# Flicker-noise floor of correlated multiple sampling

## Statement

Let a zero-mean voltage noise have the one-sided spectral density $S(f)=\kappa/f$, with $\kappa$ in V². A column circuit averages the pixel output over two adjacent windows, each of length $T$, and subtracts the first average $A_1$ from the second average $A_2$. The variance of the difference is

$$\sigma_{\rm fl}^2=\langle (A_2-A_1)^2\rangle =4\kappa\ln 2 ,$$

which does not contain $T$. White noise of one-sided density $S_{\rm w}$ gives instead

$$\sigma_{\rm w}^2=\frac{S_{\rm w}}{T}.$$

If the two noises are uncorrelated, their variances add. A longer window then removes white noise and leaves the flicker floor $4\kappa\ln2$.

The floor already appears in full in a model with two variables, $A_1$ and $A_2$, whose covariance matrix has closed-form eigenvalues. The model has finite low-frequency noise and gives exactly $4\kappa\ln 2$ as long as both windows fit into its correlation span.

**Conventions.** Spectral densities are one-sided: the covariance is $C(t)=\int_0^\infty S(f)\cos(2\pi ft)\,df$, and conversely $S(f)=4\int_0^\infty C(t)\cos(2\pi ft)\,dt$. Averages are continuous in time, and $0\ln0$ is read as 0.

## The two-mode model

Take a stationary noise with the covariance

$$C(t)=\begin{cases}\kappa\ln(T_0/|t|), & |t|<T_0\\ 0, & |t|\ge T_0,\end{cases}$$

where $T_0$ is the correlation span. Integration by parts gives its density,

$$S_{\rm m}(f)=4\kappa\int_0^{T_0}\ln\frac{T_0}{t}\cos(2\pi ft)\,dt=\frac{\kappa}{f}\,\frac{2}{\pi}\,\mathrm{Si}(2\pi fT_0),\qquad \mathrm{Si}(x)=\int_0^x\frac{\sin y}{y}\,dy .$$

The successive half-waves of $\sin y/y$ alternate in sign and shrink in area, starting with a positive one, so $\mathrm{Si}(x)>0$ for $x>0$. The density is therefore positive and $C$ is an admissible covariance. Since $\mathrm{Si}(x)\to\pi/2$ for large $x$, the density tends to $\kappa/f$ when $fT_0\gg1$. Since $\mathrm{Si}(x)/x\to1$ for small $x$, it levels off at $4\kappa T_0$ when $f\to0$.

The covariance diverges logarithmically at $t=0$, so the variance at a single instant is infinite. The singularity is integrable, and window averages have finite variance.

For two adjacent windows with $2T\le T_0$, write $L=\ln(T_0/T)$. The covariance matrix of $(A_1,A_2)$ is

$$\mathbf C=\kappa\begin{pmatrix}L+\tfrac32 & L+\tfrac32-2\ln2\\[2pt] L+\tfrac32-2\ln2 & L+\tfrac32\end{pmatrix}.$$

Its normalized eigenvectors are the common mode $(1,1)/\sqrt2$ and the difference mode $(-1,1)/\sqrt2$, with eigenvalues

$$\lambda_+=\kappa(2L+3-2\ln2),\qquad \lambda_-=2\kappa\ln2 .$$

The dependence on $T$ and $T_0$ resides in $\lambda_+$. The subtraction $A_2-A_1$ is $\sqrt2$ times the difference-mode amplitude, so its variance is $2\lambda_-=4\kappa\ln2$.

## Numbers for a source follower

A model source follower with a thick gate oxide has the given flicker coefficient $\kappa=$ 2 × 10⁻¹⁰ V², and the given windows last 2 µs. Assumed model parameters are a correlation span $T_0=$ 1 ms and a white-noise density $S_{\rm w}=$ 4 × 10⁻¹⁶ V²/Hz, uncorrelated with the flicker noise.

The matrix then has the diagonal element 1.54 × 10⁻⁹ V² and the off-diagonal element 1.27 × 10⁻⁹ V². Its eigenvalues are $\lambda_+=$ 2.81 × 10⁻⁹ V² and $\lambda_-=$ 2.77 × 10⁻¹⁰ V². Doubling $\lambda_-$ gives $\sigma_{\rm fl}^2=$ 5.55 × 10⁻¹⁰ V², or an rms floor of 23.5 µV.

Changing the window length gives the following rms values:

| Window (µs) | Flicker (µV) | White (µV) | Total (µV) |
|---:|---:|---:|---:|
| 0.50 | 23.5 | 28.3 | 36.8 |
| 2.0 | 23.5 | 14.1 | 27.5 |
| 8.0 | 23.5 | 7.07 | 24.6 |
| 32 | 23.5 | 3.54 | 23.8 |

The two contributions are equal at the window length

$$T_\times=\frac{S_{\rm w}}{4\kappa\ln2},$$

which is 0.721 µs here. The given window is longer than this, so flicker noise is the larger part of its variance.

Adding the flicker and white variances gives the total rms noise, plotted against the window length $T$ for adjacent windows with $\kappa=$ 2 × 10⁻¹⁰ V² and $S_{\rm w}=$ 4 × 10⁻¹⁶ V²/Hz held fixed. For windows much shorter than $T_\times$ the total follows the falling white-noise line, and for much longer ones it levels off at the flicker floor of 23.5 µV.

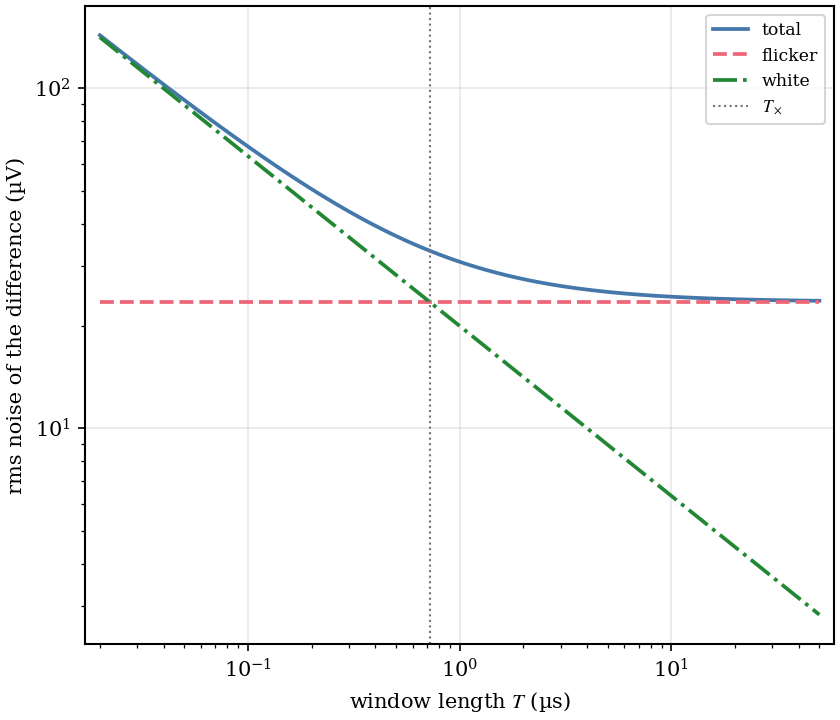

## Proof for the model

Let the starts of two windows of length $T$ be separated by $rT$, with $(r+1)T\le T_0$. Every time difference between a point in one window and a point in the other then lies within the correlation span. In units of $T$, these differences are $r+v$ with the triangular weight $1-|v|$ on $-1\le v\le1$. Hence

$$c_r=\kappa\left[L-\int_{-1}^{1}(1-|v|)\ln|r+v|\,dv\right].$$

The even function $G(u)=\tfrac12u^2\ln|u|-\tfrac34u^2$ satisfies $G''(u)=\ln|u|$. Integrating twice by parts turns the triangular average into a second difference:

$$\int_{-1}^{1}(1-|v|)\ln|r+v|\,dv=G(r+1)-2G(r)+G(r-1).$$

The quadratic terms of $G$ contribute $-\tfrac32$. Therefore

$$c_r=\kappa\left\{L+\tfrac32-\tfrac12\left[(r+1)^2\ln|r+1|-2r^2\ln|r|+(r-1)^2\ln|r-1|\right]\right\}.$$

For $r=0$ the square bracket vanishes, which gives the diagonal element $\kappa(L+\tfrac32)$. For $r=1$ the bracket is $4\ln2$, which gives the off-diagonal element. The variance of the difference is

$$2(c_0-c_1)=4\kappa\ln2 .$$

For white noise the covariance is $\tfrac12S_{\rm w}\delta(t)$. Each average has variance $S_{\rm w}/(2T)$, and averages over adjacent windows are uncorrelated. The difference has variance $S_{\rm w}/T$.

## Multiple samples in each window

Divide each window into $M$ contiguous slots of length $\delta=T/M$, and let each sample be the average over one slot. The mean of the $M$ samples is the average over the full window. The flicker variance is thus $4\kappa\ln2$ for every $M$, while the white variance is $S_{\rm w}/(M\delta)$.

The case $M=2$ shows how correlations between samples produce this result. Let $c_r$ now refer to slots of length $\delta$, so that $L=\ln(T_0/\delta)$. The weights $(-\tfrac12,-\tfrac12,\tfrac12,\tfrac12)$ give

$$\sigma_{\rm fl}^2=c_0+\tfrac12c_1-c_2-\tfrac12c_3 .$$

The coefficients sum to zero, so the common term $\kappa(L+\tfrac32)$ cancels. The remaining parts of the covariances, divided by $\kappa$, are

- $r=0$: $0$
- $r=1$: $-2\ln2$
- $r=2$: $4\ln2-\tfrac92\ln3$
- $r=3$: $-18\ln2+9\ln3$

Their weighted sum is

$$-\ln2-\left(4\ln2-\tfrac92\ln3\right)-\tfrac12\left(-18\ln2+9\ln3\right)=4\ln2 .$$

The terms in $\ln3$ cancel, and two samples per window leave the same variance as one.

## Comparison with the general statement

For a density $\kappa/f$ at all positive frequencies, the calculation goes through the filter of the readout. Averaging contributes the factor $[\sin(\pi fT)/(\pi fT)]^2$ to the power response, and subtracting averages displaced by $T$ contributes $4\sin^2(\pi fT)$. Together,

$$|H(f)|^2=\frac{4\sin^4(\pi fT)}{(\pi fT)^2}.$$

With $x=\pi fT$ the window length disappears from the flicker integral:

$$\sigma_{\rm fl}^2=\int_0^\infty\frac{\kappa}{f}|H(f)|^2\,df=4\kappa\int_0^\infty\frac{\sin^4x}{x^3}\,dx .$$

To evaluate it, use $\sin^4x=(3-4\cos2x+\cos4x)/8$, whose second derivative is $2(\cos2x-\cos4x)$. Two integrations by parts have vanishing boundary terms, because $\sin^4x$ starts as $x^4$ at the origin and stays bounded with its derivative at large $x$. Frullani's integral then gives

$$\int_0^\infty\frac{\sin^4x}{x^3}\,dx=\int_0^\infty\frac{\cos2x-\cos4x}{x}\,dx=\ln2 .$$

This proves the general statement. For white noise the same substitution leaves a factor $1/T$:

$$\sigma_{\rm w}^2=\frac{4S_{\rm w}}{\pi T}\int_0^\infty\frac{\sin^4x}{x^2}\,dx=\frac{4S_{\rm w}}{\pi T}\,\frac{\pi}{4}=\frac{S_{\rm w}}{T}.$$

The model and the general statement agree although their densities differ. Subtracting the two variances shows that, for $2T\le T_0$,

$$\int_0^\infty\frac{\kappa}{f}\left[1-\frac2\pi\mathrm{Si}(2\pi fT_0)\right]|H(f)|^2\,df=0 .$$

The deviation from $\kappa/f$ changes sign with frequency, and its filtered contributions cancel. In the time domain the reason is direct: within the span, the model covariance is $-\kappa\ln|t|$ plus a constant, and the subtraction removes the constant.

The agreement ends for long windows. If $T\ge T_0$, integrating the truncated covariance gives

$$c_0=\kappa\left(\frac{2T_0}{T}-\frac{T_0^2}{2T^2}\right),\qquad c_1=\frac{\kappa T_0^2}{4T^2},$$

and hence

$$\sigma_{\rm fl}^2=2(c_0-c_1)=\kappa\left(\frac{4T_0}{T}-\frac{3T_0^2}{2T^2}\right).$$

At $T=T_0$ this is $\tfrac52\kappa$, which is below $4\kappa\ln2$, and it decreases for longer windows. For $T\gg T_0$ it approaches $4\kappa T_0/T$, the white-noise law with the model's zero-frequency density $4\kappa T_0$. A floor independent of $T$ thus requires the $1/f$ rise to continue below the frequencies selected by the windows.

## A gap between the windows

If a time $g$ for charge transfer separates the windows, then $r=1+g/T$, and the model gives for $(r+1)T\le T_0$

$$\sigma_{\rm fl}^2=2(c_0-c_r)=\kappa\left[(r+1)^2\ln(r+1)-2r^2\ln r+(r-1)^2\ln(r-1)\right].$$

The derivative of the square bracket with respect to $r$ is twice the second difference of $r\ln r$. That function is convex, so the variance increases with $r$. At fixed $g$, a longer window brings $r$ closer to 1 and lowers the variance towards $4\kappa\ln2$.

With an assumed gap of 1 µs and the given windows, $r=$ 1.50 and the flicker rms is 27.3 µV, compared with 23.5 µV for adjacent windows.